Lorentz factors for a white beam: the stationary crystal and the time-of-flight powder

1. The question and the conventions

A parallel beam holding many wavelengths falls on a crystal that does not move. Each reflection picks its own wavelength from the beam. How many particles does it send out, and how does that number depend on wavelength λ and Bragg angle θ? What changes if the crystal is a powder and the detector sits at a fixed angle?

Keep these conventions at hand.

• i(λ) dλ is the number of incident particles per unit area, over the whole exposure, with wavelengths between λ and λ + dλ.
• n and n′ are unit vectors along the incident and scattered beams. The angle between them is 2θ.
• k = 2π/λ, and the scattering is elastic. The scattering vector is Q = k(n′ − n), of length Q = 4π sin θ/λ.
• G is a reciprocal lattice vector of length G = 2π/d, so a reflection of order n counts as a reflection of its own, with its own d. Bragg's law reads λ = 2d sin θ.
• Vc is the cell volume and V the illuminated crystal volume. The crystal has N = V/Vc cells.
• F = ∫ ρ(r) exp(−iG·r) d³r over one cell, where ρ is the scattering-length density. F is therefore a length.
• P = 1 for nuclear scattering of neutrons. For unpolarised X-rays P = (1 + cos² 2θ)/2, and F contains the classical electron radius.
• m is the number of vectors G of equal length and equal |F|, with G and −G both counted.

The two results to be derived are

Stationary crystal: E = i(λ) V λ⁴ |F|² P / (2 Vc² sin² θ)

Powder, per unit detector solid angle: dE/dΩ = i(λ) V m |F|² P λ⁴ / (32π Vc² sin³ θ)

E is a number of particles. Check the first line: i has the dimension 1/length³, V λ⁴ |F|² has length⁹ and Vc² has length⁶. The product is a pure number, as it must be.

2. Route A: volumes in reciprocal space

Step A1. The cross-section of the crystal.

Add the waves from all cells. The differential cross-section is

dσ/dΩ = P |F|² |S(Q)|², with S(Q) = Σ exp(−iQ·R) over the N lattice points R.

Predict: what is the integral of |S|² over one cell of reciprocal space?

Write |S|² as a double sum of exp(−iQ·(R − R′)). The N terms with R = R′ are each 1. Every other term oscillates through whole periods and integrates to zero. A reciprocal cell has volume (2π)³/Vc, so the integral is N(2π)³/Vc.

Where does this weight sit? For a block-shaped crystal |S|² is a product of three factors sin²(Nⱼxⱼ/2)/sin²(xⱼ/2), with xⱼ = Q·aⱼ. Away from multiples of 2π each factor stays bounded as Nⱼ grows, while its integral over a period grows as Nⱼ. The weight gathers at the reciprocal lattice points. Under an integral with smooth functions,

|S(Q)|² → N (2π)³/Vc · Σ δ³(Q − G), summed over G.

Step A2. The stationary crystal.

Count everything one reflection sends out, over all wavelengths and all directions:

E = ∫∫ i(λ) (dσ/dΩ) dλ dΩ.

The delta function lives in Q, but the integration runs over λ and n′.

Predict: how large is the volume d³Q swept out by dk and dΩ? Is it k² dk dΩ?

It is not, because n stays fixed while k changes. From Q = k(n′ − n), a change dk moves Q by (n′ − n) dk. A change of n′ moves Q by k dn′, which is perpendicular to n′. The volume is the area k² dΩ times the component of (n′ − n) dk along n′:

d³Q = k² (1 − cos 2θ) dk dΩ = 2k² sin² θ dk dΩ.

With k = 2π/λ and |dk| = 2π dλ/λ² this becomes

d³Q = (16π³ sin² θ/λ⁴) dλ dΩ.

Here is the origin of the Lorentz factor: λ⁴/sin² θ measures how much range in wavelength and direction one unit of reciprocal volume occupies. Insert it:

E = i P |F|² · (V/Vc) · (2π)³/Vc · λ⁴/(16π³ sin² θ) = i V λ⁴ |F|² P/(2 Vc² sin² θ).

The first result is reached. All quantities are taken at the λ and θ that satisfy Q = G.

Step A3. The powder.

Now V is the total crystal volume of many crystallites with random orientations, whose intensities add. Average the delta function over all directions of G.

Predict: what must δ³(Q − G) turn into?

The average depends on the length of Q alone, is concentrated on the sphere of radius G, and integrates to 1. Hence

average of δ³(Q − G) = δ(Q − G)/(4πG²).

The m vectors of the family contribute equally, so

dσ/dΩ = P m |F|² · V(2π)³/Vc² · δ(Q − G)/(4πG²).

Keep the detector direction fixed and integrate over wavelength. There is no integral over Ω this time, since the result is wanted per unit solid angle.

Predict: which factor does the remaining delta function give?

At fixed θ, |dQ/dλ| = 4π sin θ/λ². The integral of δ(Q − G) over λ is therefore λ²/(4π sin θ). With G² = 16π² sin² θ/λ²,

dE/dΩ = i P m |F|² (V/Vc²) · 8π³ · λ²/(64π³ sin² θ) · λ²/(4π sin θ)
= i V m |F|² P λ⁴/(32π Vc² sin³ θ).

Two powers of the sine come from the area of the sphere and one from the sweep through it.

3. Route B: reflection by a slab, then a count of orientations

Begin again, without the delta functions. This route follows a wave in real space.

Step B1. One thin sheet.

Take a wide slab cut parallel to the reflecting planes, with G along +z. The incident wave moves downwards at glancing angle θ. Its wavevector has a component k∥ in the plane and −k_z along z, where k_z = k sin θ.

Consider a sheet at z = 0 with scattering length s per unit area. Each point of it sends out a spherical wave exp(ikR)/R, up to a common sign that has no effect on intensities. This spherical wave obeys (∇² + k²)(exp(ikR)/R) = −4πδ³(R). The total scattered wave ψ therefore obeys

(∇² + k²)ψ = −4π s δ(z) exp(ik∥·x).

Predict: which form must ψ have above and below the sheet?

It keeps the in-plane wavevector and travels away on both sides: ψ = A exp(ik∥·x + ik_z|z|). The jump of ∂ψ/∂z at the sheet is 2ik_z A, and it must equal −4πs. So A = 2πi s/k_z, and

|A| = λ s/sin θ.

Step B2. The whole slab.

A sheet at height z is reached by the incident wave with phase −k_z z, and its upward wave carries another −k_z z. With Q = 2k_z the reflected amplitude of a slab of thickness D is

r = (2πi/k_z) ∫ ρ̄(z) exp(−iQz) dz, from 0 to D,

where ρ̄ is the density averaged over the plane. Expand the density as ρ(r) = (1/Vc) Σ F exp(iG·r). Near the reflection, the term with the chosen G gives an integrand that hardly turns, and its integral grows with D. The others keep oscillating and stay bounded, so they are dropped for a thick slab. With ε = Q − G,

|r|² = [λ|F|/(Vc sin θ)]² · [sin(εD/2)/(ε/2)]².

Step B3. Sweep the wavelength.

Predict: the peak height grows as D². How does the area under the peak grow?

The width shrinks as 1/D, so the area grows as D. In detail, the integral of sin² x/x² over the whole line is π, and the substitution x = εD/2 gives ∫ [sin(εD/2)/(ε/2)]² dε = 2πD. At fixed θ, |dλ| = λ² |dε|/(4π sin θ). Therefore

∫ |r|² dλ = [λ²|F|²/(Vc² sin² θ)] · 2πD · λ²/(4π sin θ) = λ⁴ |F|² D/(2 Vc² sin³ θ).

A slab of area A₀ intercepts a beam of cross-section A₀ sin θ. Multiply by i A₀ sin θ and use V = A₀D:

E = i V λ⁴ |F|²/(2 Vc² sin² θ).

For X-rays the same steps hold for each linear polarisation, with |F|² multiplied by 1 or by cos² 2θ. Their mean supplies P.

What of a crystallite that is not a slab? Let it be wide enough for a ray picture. An outgoing ray that crosses a length ℓ of crystal collects the phases of a slab with D = ℓ sin θ. A strand of the outgoing beam with cross-section da then carries i λ⁴ |F|² ℓ da/(2 Vc² sin² θ). The sum of ℓ da over the beam is V, and the same E follows.

Step B4. Count the crystallites.

For a powder, ask which crystallites send their reflection into the detector. Let G be one of the m vectors. It makes the angle 90° − θ with −n. Let φ be the azimuth around the beam.

Predict: if the direction of G varies over a solid angle dΩ_G, does the reflected beam cover the same solid angle?

Compare the two:

directions of G: dΩ_G = cos θ dθ dφ,
directions of the reflected beam: dΩ = sin 2θ d(2θ) dφ = 4 sin θ cos θ dθ dφ.

The ratio is dΩ_G/dΩ = 1/(4 sin θ). Test it by integrating over all detector directions: 1/(4 sin θ) integrates to 2π. That is the hemisphere of directions with n·G < 0, which Bragg reflection requires.

A fraction dΩ_G/(4π) of the crystal volume has a given G within dΩ_G. With m such vectors,

dE/dΩ = m · 1/(4π) · 1/(4 sin θ) · i V λ⁴ |F|² P/(2 Vc² sin² θ)
= i V m |F|² P λ⁴/(32π Vc² sin³ θ).

The two routes agree, prefactor included.

4. The same result in terms of d

A fixed-angle bank records reflections of different d at one θ. Replace λ by 2d sin θ.

Predict: which power of sin θ survives?

λ⁴/sin³ θ = 16 d⁴ sin θ, so

dE/dΩ = i(λ) V m |F|² P d⁴ sin θ/(2π Vc²), with λ = 2d sin θ.

Within one bank sin θ is constant, and the Lorentz factor varies as d⁴. Between banks at equal d it varies as sin θ, while i must be read at two different wavelengths.

For neutrons that travel a total path L from a short pulse, the arrival time is t = m_n L λ/h, with m_n the neutron mass. The integral of a peak over t counts the same particles as the integral over λ. If the spectrum is tabulated per unit time on that path as i_t, then i(λ) = i_t m_n L/h. Forgetting this factor would spoil a comparison of banks with different L.

5. What each route assumes

Both routes share these premises.

• The scattering is kinematic and elastic: the incident wave has the same strength throughout the crystal, and scattered waves are neither scattered again nor absorbed.
• The incident beam is parallel, and i, F and P are constant across the width of one reflection.
• The powder has uniformly distributed orientations, its crystallites add in intensity, and the detector is small enough for θ to be constant across it.

Route A further assumes many cells along each crystal axis, so that |S|² can be replaced by delta functions. It needs no reflecting surface. The Lorentz factor appears as a change of variables.

Route B further assumes a slab, or a crystallite wide enough for rays, and a thickness of many periods d, so that one Fourier component of the density dominates. It needs no sum over lattice points. The Lorentz factor appears as a sheet reflectivity, a beam cross-section and a peak width multiplied together, and for the powder also as a ratio of solid angles.

6. Two banks at work

Take a model face-centred cubic metal powder with an assumed cell edge of 3.5 Å. Its atoms are identical and at rest, with nuclear scattering of neutrons, so |F| is the same for all the reflections below. One bank stands at 2θ = 90°, the other in backscattering at 2θ = 150°. Call them 1 and 2.

Predict: at equal d, which bank collects more per unit solid angle?

The factor sin θ favours backscattering, by sin θ₂/sin θ₁ = 1.37. The spectrum has yet to speak. Let it be a Maxwellian with an assumed moderator temperature of 300 K:

i(λ) = 2Φ (λ_T⁴/λ⁵) exp(−λ_T²/λ²), with λ_T = h/√(2 m_n k_B T) = 1.78 Å,

where Φ is the total number of incident particles per unit area. Insert λ = 2d sin θ for each bank. The ratio of the intensities at equal d is

I₂/I₁ = (sin θ₁/sin θ₂)⁴ · exp[(λ_T²/(4d²)) (1/sin² θ₁ − 1/sin² θ₂)].

The table gives m d⁴ sin θ i(λ), scaled to 1 for reflection 111 in bank 1. Wavelengths and spacings are in Å.

hkl | m | d | λ₁ | λ₂ | I₁ | I₂
111 | 8 | 2.02 | 2.86 | 3.90 | 1 | 0.344
200 | 6 | 1.75 | 2.47 | 3.38 | 0.761 | 0.278
220 | 12 | 1.24 | 1.75 | 2.39 | 1.28 | 0.596
311 | 24 | 1.06 | 1.49 | 2.04 | 2.04 | 1.14

In every row the backscattering bank collects less. It reads the spectrum at a longer wavelength, and in this model the loss outweighs the gain from sin θ.

Predict: does the order of the banks ever reverse?

The exponential grows as d shrinks. Setting I₂ = I₁ gives the crossover

d* = λ_T √[(1/sin² θ₁ − 1/sin² θ₂)/(16 ln(sin θ₂/sin θ₁))] = 0.767 Å.

All four spacings lie above d*, in agreement with the table. Below d* the backscattering bank of the model collects more.

Spacing d is varied continuously in the plot of m d⁴ sin θ i(λ) for the two banks, with m = 8 throughout, the moderator at 300 K and 2θ fixed at 90° and 150°; the scale is that of the table. The curves cross at d*, with bank 2 higher to the left and bank 1 higher to the right.

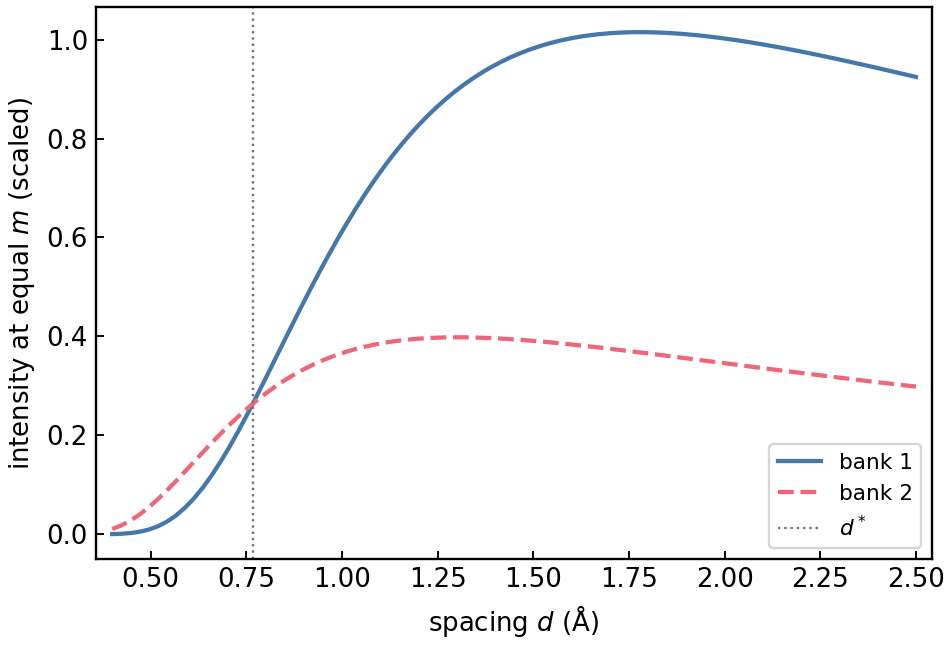

One last exercise: divide each intensity by i(λ) at its own wavelength, then take the ratio of the banks for any row. The answer must be sin θ₂/sin θ₁ = 1.37, whatever the spectrum.